\section{Aluminium balance of one cycle}

An AlF$_3$ surface receives a dose of methylaluminium precursor, a purge of duration $t$, and an HF exposure. At the end of the dose, $s$ precursor-derived Al atoms per area remain adsorbed, and ligand exchange has removed $r$ substrate Al atoms per area. The model rests on four premises:
\begin{itemize}
\item $s$ and $r$ are the same in every cycle and independent of $t$.
\item Adsorbed species desorb with first-order rate constant $k$, carrying their Al away.
\item HF instantly fixes the remaining adsorbed Al as fluoride.
\item HF itself neither adds nor removes Al.
\end{itemize}
First-order desorption leaves $s\,\mathrm{e}^{-kt}$ at the end of the purge. Counting deposition as positive, the net change per cycle is
\begin{equation}
N(t)=s\,\mathrm{e}^{-kt}-r .
\end{equation}
For $s>r$, $N$ starts positive, falls monotonically and vanishes at the critical purge time
\begin{equation}
t^*=\frac{1}{k}\ln\frac{s}{r}.
\end{equation}
Shorter purges deposit; longer purges etch. For $s<r$ every purge gives etching; for $s=r$ the balance is zero at $t=0$ and negative afterwards.

\section{Dimensional analysis}

The four quantities $t^*,k,s,r$ contain two independent dimensions, time and inverse area. Two dimensionless groups remain, so $kt^*=f(s/r)$. The balance fixes $f=\ln$. Multiplying $s$ and $r$ by a common factor leaves $t^*$ unchanged; doubling $k$ halves it.

\section{Small and large excess}

Define the relative excess $\delta=(s-r)/r$. Expanding $kt^*=\ln(1+\delta)$ gives
\begin{equation}
kt^*=\begin{cases}
\delta-\delta^2/2+O(\delta^3), & \delta\ll1,\\
\ln\delta+1/\delta+O(\delta^{-2}), & \delta\gg1.
\end{cases}
\end{equation}
The expansion parameters $\delta$ and $1/\delta$ are equal at $\delta=1$, or $s=2r$, which marks the crossover. Near balance, the critical time is proportional to the excess. At large excess it grows logarithmically: each doubling of $s$ adds $(\ln2)/k$. The same growth follows from halving $r$.

\section{Short and long purges}

Time and desorption rate enter $N$ through the product $kt$, so their limits coincide:
\begin{equation}
N=\begin{cases}
s-r-skt+\tfrac12 s(kt)^2+O((kt)^3), & kt\ll1,\\
-r+s\,\mathrm{e}^{-kt}, & kt\gg1.
\end{cases}
\end{equation}
In the second line, the exponential is the correction to the plateau $-r$. The short-purge straight line meets this plateau at $kt=1$. The sign change precedes that crossover if $s/r<\mathrm{e}$ and follows it if $s/r>\mathrm{e}$.

At the sign change, $s\,\mathrm{e}^{-kt^*}=r$, hence
\begin{equation}
\left.\frac{\mathrm{d}N}{\mathrm{d}t}\right|_{t^*}=-kr .
\end{equation}
The sensitivity to a small timing error is therefore independent of $s$.

The curves for $s=2r$ and $s=4r$ cross zero with the same slope, the larger $s$ at a later time, in this plot of $N/r$ against $kt$ for instant fixation, with $s/r$ held fixed along each curve. The curve for $s=r$ starts at zero and that for $s=r/2$ is negative throughout; all four approach the plateau $N=-r$.

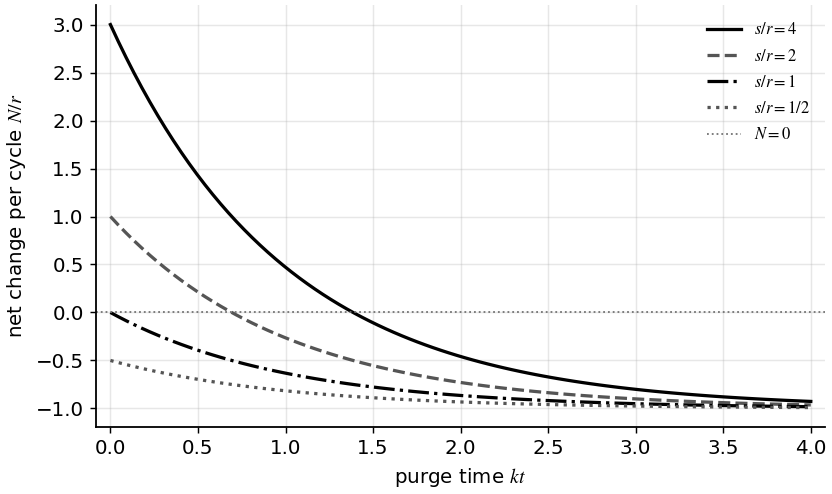

\section{Finite fixation rate}

Now replace instant fixation by a first-order rate constant $k_\mathrm{F}$, with desorption continuing during an HF exposure long enough to exhaust the adsorbed species. The fixed fraction is
\begin{equation}
\int_0^\infty k_\mathrm{F}\mathrm{e}^{-(k+k_\mathrm{F})t'}\,\mathrm{d}t'
=\frac{k_\mathrm{F}}{k+k_\mathrm{F}} .
\end{equation}
Setting the new balance to zero gives
\begin{equation}
t_\mathrm{F}^*=\frac1k\left[\ln\frac{s}{r}-\ln\!\left(1+\frac{k}{k_\mathrm{F}}\right)\right].
\end{equation}
For $k\ll k_\mathrm{F}$,
\begin{equation}
t_\mathrm{F}^*=t^*-\frac1{k_\mathrm{F}}+\frac{k}{2k_\mathrm{F}^2}+O(k^2/k_\mathrm{F}^3).
\end{equation}
Desorption during fixation thus shortens the required purge by $1/k_\mathrm{F}$ at leading order. With increasing $k$, the critical time reaches zero at $k_\mathrm{c}=k_\mathrm{F}(s/r-1)$. Just below this value,
\begin{equation}
t_\mathrm{F}^*\simeq\frac{k_\mathrm{c}-k}{k_\mathrm{c}(k_\mathrm{F}+k_\mathrm{c})}.
\end{equation}
For $k>k_\mathrm{c}$, the cycle etches even without a purge. Equivalently, at fixed $k$ this happens for $k_\mathrm{F}<k/(s/r-1)$.

\section{Temperature and numbers}

Let $k=\nu\exp[-E/(k_\mathrm{B}T)]$, with $s,r,\nu,E$ independent of temperature. Then
\begin{equation}
t^*=\frac{\ln(s/r)}{\nu}\exp\!\left(\frac{E}{k_\mathrm{B}T}\right),\qquad
\frac{\mathrm{d}\ln t^*}{\mathrm{d}T}=-\frac{E}{k_\mathrm{B}T^2}.
\end{equation}
For $k_\mathrm{B}T\gg E$, the exponential becomes $1+E/(k_\mathrm{B}T)$ to first order; for $k_\mathrm{B}T\ll E$, $t^*$ grows exponentially with $1/T$. The crossover is $k_\mathrm{B}T=E$.

For a model AlF$_3$ surface at 473.15 K, assume $s=$ 3 nm$^{-2}$, $r=$ 1 nm$^{-2}$, $\nu=$ 10¹³ s$^{-1}$, $E=$ 1.3 eV and $k_\mathrm{F}=$ 2 s$^{-1}$. The model gives:

\begin{center}
\begin{tabular}{ll}
Desorption rate constant $k$ & 0.142 s$^{-1}$\\
Critical purge, instant fixation & 7.72 s\\
Critical purge, finite $k_\mathrm{F}$ & 7.24 s\\
$N$ without purge, instant fixation & 2 nm$^{-2}$\\
$N$ after a purge of $2t^*$, instant fixation & −0.667 nm$^{-2}$\\
$t^*$ after heating by 10 K & 3.99 s
\end{tabular}
\end{center}

Here $\delta>1$ and $kt^*>1$, so the model lies on the large-excess and long-purge sides of both crossovers. It also lies on the low-temperature side, $k_\mathrm{B}T<E$. Raising the assumed $E$ by 0.05 eV multiplies $t^*$ by 3.41.